# Reaction orders and crossovers of equilibrium HCl etching

Hydrogen chloride in hydrogen removes silicon as SiCl₂, SiHCl₃ and SiCl₄. This guide derives how the amount of silicon in the gas depends on the HCl pressure, and where one product overtakes another. At each **Predict** line, write down your answer before reading on.

## Premises and conventions

1. The gas is ideal and in equilibrium with pure solid silicon, which remains present and has activity one.
2. The model gas contains HCl, H₂, SiCl₂, SiHCl₃ and SiCl₄.
3. The feed is HCl in H₂. It brings no silicon, and the solid takes up neither hydrogen nor chlorine.
4. The temperature $T$ is fixed. Reaction orders are taken at fixed hydrogen pressure.

Write $p=p_{\mathrm{HCl}}$ and $h=p_{\mathrm{H_2}}$. The pressures of SiCl₂, SiHCl₃ and SiCl₄ are $s_2,s_3,s_4$, where the index counts chlorine atoms. Each molecule holds one silicon atom, so the dissolved silicon is measured by

$$S=s_2+s_3+s_4 .$$

## Step 1: the three equilibria

The etching reactions are

$$\mathrm{Si+2HCl\rightleftharpoons SiCl_2+H_2},$$
$$\mathrm{Si+3HCl\rightleftharpoons SiHCl_3+H_2},$$
$$\mathrm{Si+4HCl\rightleftharpoons SiCl_4+2H_2}.$$

An ideal gas species has chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, with $p^\circ=1$ bar. The solid contributes its standard value. At equilibrium the chemical potentials of the two sides balance. For the first reaction, with standard Gibbs energy $\Delta G_d$ per mole of reaction,

$$\Delta G_d+RT\ln\frac{(s_2/p^\circ)(h/p^\circ)}{(p/p^\circ)^2}=0 .$$

The factors $p^\circ$ cancel here. In each of the other two reactions one factor remains. Hence

$$K_d=\frac{s_2h}{p^2}=e^{-\Delta G_d/RT},$$
$$K_3=\frac{s_3h}{p^3}=\frac{e^{-\Delta G_3/RT}}{p^\circ},\qquad K_4=\frac{s_4h^2}{p^4}=\frac{e^{-\Delta G_4/RT}}{p^\circ}.$$

$K_d$ is a pure number, while $K_3$ and $K_4$ are inverse pressures. Solving for the products gives

$$s_2=\frac{K_dp^2}{h},\qquad s_3=\frac{K_3p^3}{h},\qquad s_4=\frac{K_4p^4}{h^2}.$$

**Predict:** if $p$ doubles at fixed $h$, by what factor does each product grow?

The factors are $2^2$, $2^3$ and $2^4$. Each chlorine atom in the product came from one HCl molecule, so the chlorine count is the exponent.

## Step 2: the order of the mixture

Define the local order in the equilibrium HCl pressure as

$$n=\left(\frac{\partial\ln S}{\partial\ln p}\right)_h .$$

Since $p\,\partial s_\nu/\partial p=\nu s_\nu$,

$$n=\frac{2s_2+3s_3+4s_4}{S}.$$

The order is the mean chlorine number of the dissolved silicon. It approaches 2, 3 or 4 as the share of SiCl₂, SiHCl₃ or SiCl₄ approaches one.

**Predict:** can $n$ fall as $p$ rises at fixed $h$?

Let $w_\nu=s_\nu/S$. Differentiating this share gives $\partial w_\nu/\partial\ln p=w_\nu(\nu-n)$. Therefore

$$\frac{\partial n}{\partial\ln p}=\sum_\nu \nu w_\nu(\nu-n)=\sum_\nu w_\nu(\nu-n)^2>0 .$$

The second equality holds because $\sum_\nu w_\nu(\nu-n)=0$. The order thus rises steadily, from 2 for $p\to0$ to 4 for $p\to\infty$.

## Step 3: the crossovers

**Predict:** which equality of two products does not depend on the hydrogen pressure?

Look at the powers of $h$. SiCl₂ and SiHCl₃ both carry $1/h$, which cancels when they are set equal:

$$\frac{K_dp^2}{h}=\frac{K_3p^3}{h}\quad\Longrightarrow\quad p_{23}=\frac{K_d}{K_3}.$$

For SiCl₂ and SiCl₄ one power of $h$ survives:

$$\frac{K_dp^2}{h}=\frac{K_4p^4}{h^2}\quad\Longrightarrow\quad p_{24}=\sqrt{\frac{K_dh}{K_4}}.$$

For SiHCl₃ and SiCl₄,

$$\frac{K_3p^3}{h}=\frac{K_4p^4}{h^2}\quad\Longrightarrow\quad p_{34}=\frac{K_3h}{K_4}.$$

Multiplying the first and third results gives $p_{23}\,p_{34}=K_dh/K_4=p_{24}^2$. The SiCl₂–SiCl₄ crossover is the geometric mean of the other two, so it lies between them.

## Step 4: does SiHCl₃ get its turn?

**Predict:** must the largest product change in the sequence SiCl₂, SiHCl₃, SiCl₄?

SiHCl₃ is the largest product when $p>p_{23}$ and $p<p_{34}$. Such a window exists if $p_{23}<p_{34}$, which means

$$h>h^*=\frac{K_dK_4}{K_3^2}.$$

There are two cases:

- **For $h>h^*$**, the sequence is SiCl₂ up to $p_{23}$, SiHCl₃ up to $p_{34}$, then SiCl₄. At $p_{24}$ the two equal products both lie below SiHCl₃.
- **For $h<h^*$**, the positions are reversed: $p_{34}<p_{24}<p_{23}$. SiCl₂ is largest below $p_{24}$ and SiCl₄ above it. SiHCl₃ is never the largest.

A window does not yet guarantee an order close to 3 throughout it. The share of SiHCl₃ is

$$w_3=\frac{1}{1+p_{23}/p+p/p_{34}} .$$

The sum $p_{23}/p+p/p_{34}$ has its minimum where its two terms are equal, at $p=\sqrt{p_{23}p_{34}}=p_{24}$. With $p_{23}/p_{34}=h^*/h$, the largest share is

$$w_{3,\max}=\frac{1}{1+2\sqrt{h^*/h}} .$$

At $p=p_{24}$, the share of SiHCl₃ therefore approaches one when $h/h^*$ becomes large.

**Predict:** what is $n$ exactly at $p_{24}$?

There $s_2=s_4$, so $n=(6s_2+3s_3)/(2s_2+s_3)=3$ for any amount of SiHCl₃. A local order of 3 is thus no proof that SiHCl₃ dominates.

## Step 5: from equilibrium HCl to chlorine supplied

The orders so far refer to the HCl pressure left at equilibrium. The chlorine supplied is shared between HCl and the silicon chlorides. Define the chlorine loading

$$C=p+2s_2+3s_3+4s_4 ,$$

which is the HCl pressure that the same amount of chlorine would have in the same volume if all of it were HCl. Let $\varepsilon$ be the fraction of the chlorine bound to silicon:

$$\varepsilon=\frac{2s_2+3s_3+4s_4}{C}.$$

**Predict:** is the order in $C$ larger or smaller than $n$?

Differentiation at fixed $h$ gives

$$\frac{\partial\ln C}{\partial\ln p}=\frac{p+4s_2+9s_3+16s_4}{C}=1+\delta,\qquad \delta=\frac{2s_2+6s_3+12s_4}{C}.$$

The order in the loading is therefore

$$N=\left(\frac{\partial\ln S}{\partial\ln C}\right)_h=\frac{n}{1+\delta}.$$

It is smaller than $n$. Comparing $\delta$ with $\varepsilon$ term by term, the factors are 1, 2 and 3, so $\varepsilon\le\delta\le3\varepsilon$ and

$$\frac{n}{1+3\varepsilon}\le N\le\frac{n}{1+\varepsilon}.$$

As $\varepsilon\to0$, HCl carries all but a vanishing part of the chlorine and $N\to n$. In this limit the powers 2, 3 and 4 also describe the response to the chlorine supplied. The crossover formulas, in contrast, hold for any $\varepsilon$, because $p$ and $h$ in them are equilibrium pressures.

Together with the hydrogen pressure, the loading also fixes the feed composition. A feed with HCl mole fraction $x$ has the atomic ratio $r=\mathrm{Cl/H}=x/(2-x)$. Conservation of both elements gives

$$x=\frac{2r}{1+r},\qquad r=\frac{C}{p+2h+s_3}.$$

## Numerical illustration: HCl in H₂ at 80 Torr and 950 °C

The model uses assumed standard Gibbs energies at this temperature: $\Delta G_d$ = −5 kJ/mol, $\Delta G_3$ = −55 kJ/mol and $\Delta G_4$ = −85 kJ/mol. All results below belong to this model. With $T$ = 1223.15 K,

- $K_d$ = 1.64
- $K_3$ = 223 bar⁻¹
- $K_4$ = 4260 bar⁻¹

**Predict:** will SiHCl₃ have a window?

The threshold is $h^*$ = 105 Torr. It exceeds the total pressure $P$, and $h$ cannot exceed $P$. SiHCl₃ is therefore never the largest product here, and the dominant product changes directly from SiCl₂ to SiCl₄. The equality of SiCl₂ and SiHCl₃, at $p_{23}$ = 5.49 Torr, lies where SiCl₄ already exceeds both.

**The crossover state.** The hydrogen pressure follows from the total pressure $P=p+h+S$. At $p=p_{24}$,

$$s_2=s_4=\frac{K_d^2}{K_4},\qquad s_3=K_3\left(\frac{K_d}{K_4}\right)^{3/2}\sqrt h .$$

With $u=\sqrt h$ the pressure balance becomes a quadratic equation:

$$u^2+\beta u+\frac{2K_d^2}{K_4}-P=0,\qquad \beta=\sqrt{\frac{K_d}{K_4}}\left(1+\frac{K_3K_d}{K_4}\right).$$

Its positive root is

$$u=\frac{-\beta+\sqrt{\beta^2+4\left(P-2K_d^2/K_4\right)}}{2}.$$

**A dilute state.** For comparison, set the equilibrium HCl pressure to 0.4 Torr. Now solve

$$p+h+\frac{K_dp^2+K_3p^3}{h}+\frac{K_4p^4}{h^2}=P$$

for $h$ between $P/2$ and $P$. The left side is below $P$ at the lower end and above it at the upper end. It is convex in $h$, so it crosses $P$ once in this interval.

| Quantity | Dilute state | SiCl₂–SiCl₄ crossover |
|---|---:|---:|
| HCl pressure $p$ (Torr) | 0.4 | 4.61 |
| H₂ pressure $h$ (Torr) | 79.6 | 74.0 |
| SiCl₂ pressure (Torr) | 0.00329 | 0.470 |
| SiHCl₃ pressure (Torr) | 2.39 × 10⁻⁴ | 0.395 |
| SiCl₄ pressure (Torr) | 2.30 × 10⁻⁵ | 0.470 |
| Chlorine fraction bound to silicon $\varepsilon$ | 0.0181 | 0.465 |
| Order in HCl pressure $n$ | 2.08 | 3 |
| Order in chlorine loading $N$ | 2.04 | 1.47 |
| HCl mole fraction in feed $x$ | 0.00509 | 0.107 |

In the dilute state both orders lie within one tenth of 2, as expected when SiCl₂ dominates and HCl carries most of the chlorine. At the crossover the order in the equilibrium HCl pressure is 3, although SiHCl₃ is the smallest of the three products. The order in the chlorine loading is below 2 there, because a substantial part of the added chlorine ends up in the silicon chlorides instead of raising the HCl pressure.

The two orders start together near 2 and separate as the HCl pressure rises: $n$ climbs through 3 at the marked crossover $p_{24}$, while $N$ stays close to 2 at first and then falls well below it. Both are plotted against the equilibrium HCl pressure at a fixed total pressure of 80 Torr and 950 °C. The hydrogen pressure at each point follows from the pressure balance, and each order is the local derivative at that $h$.

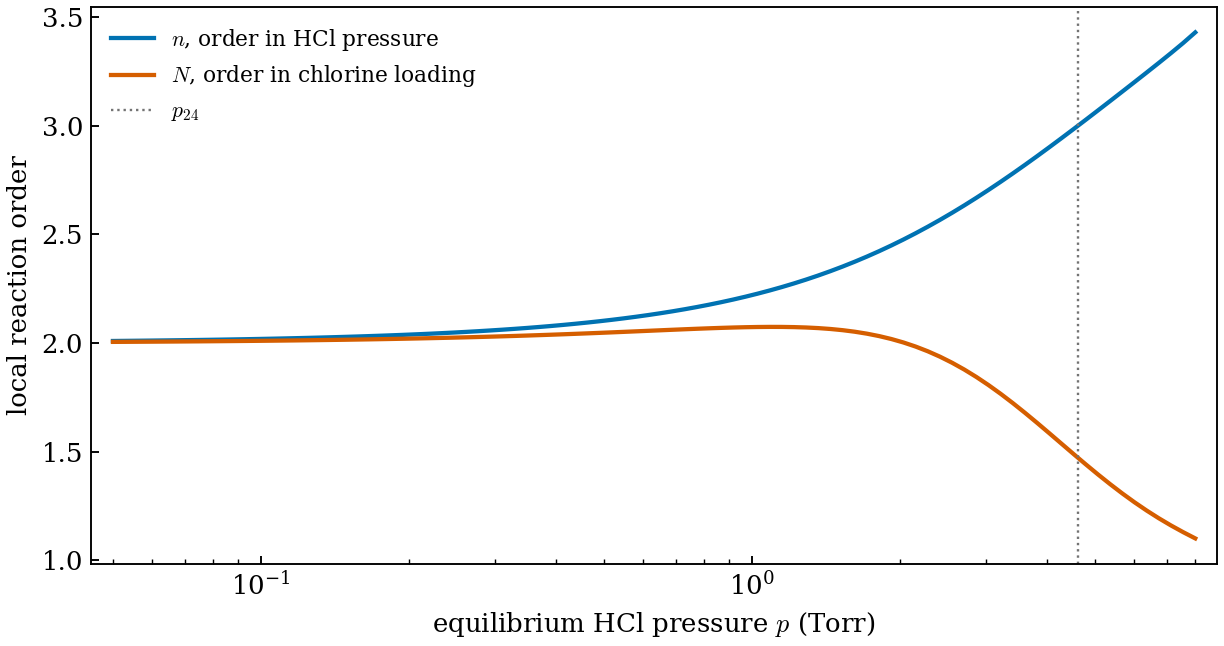

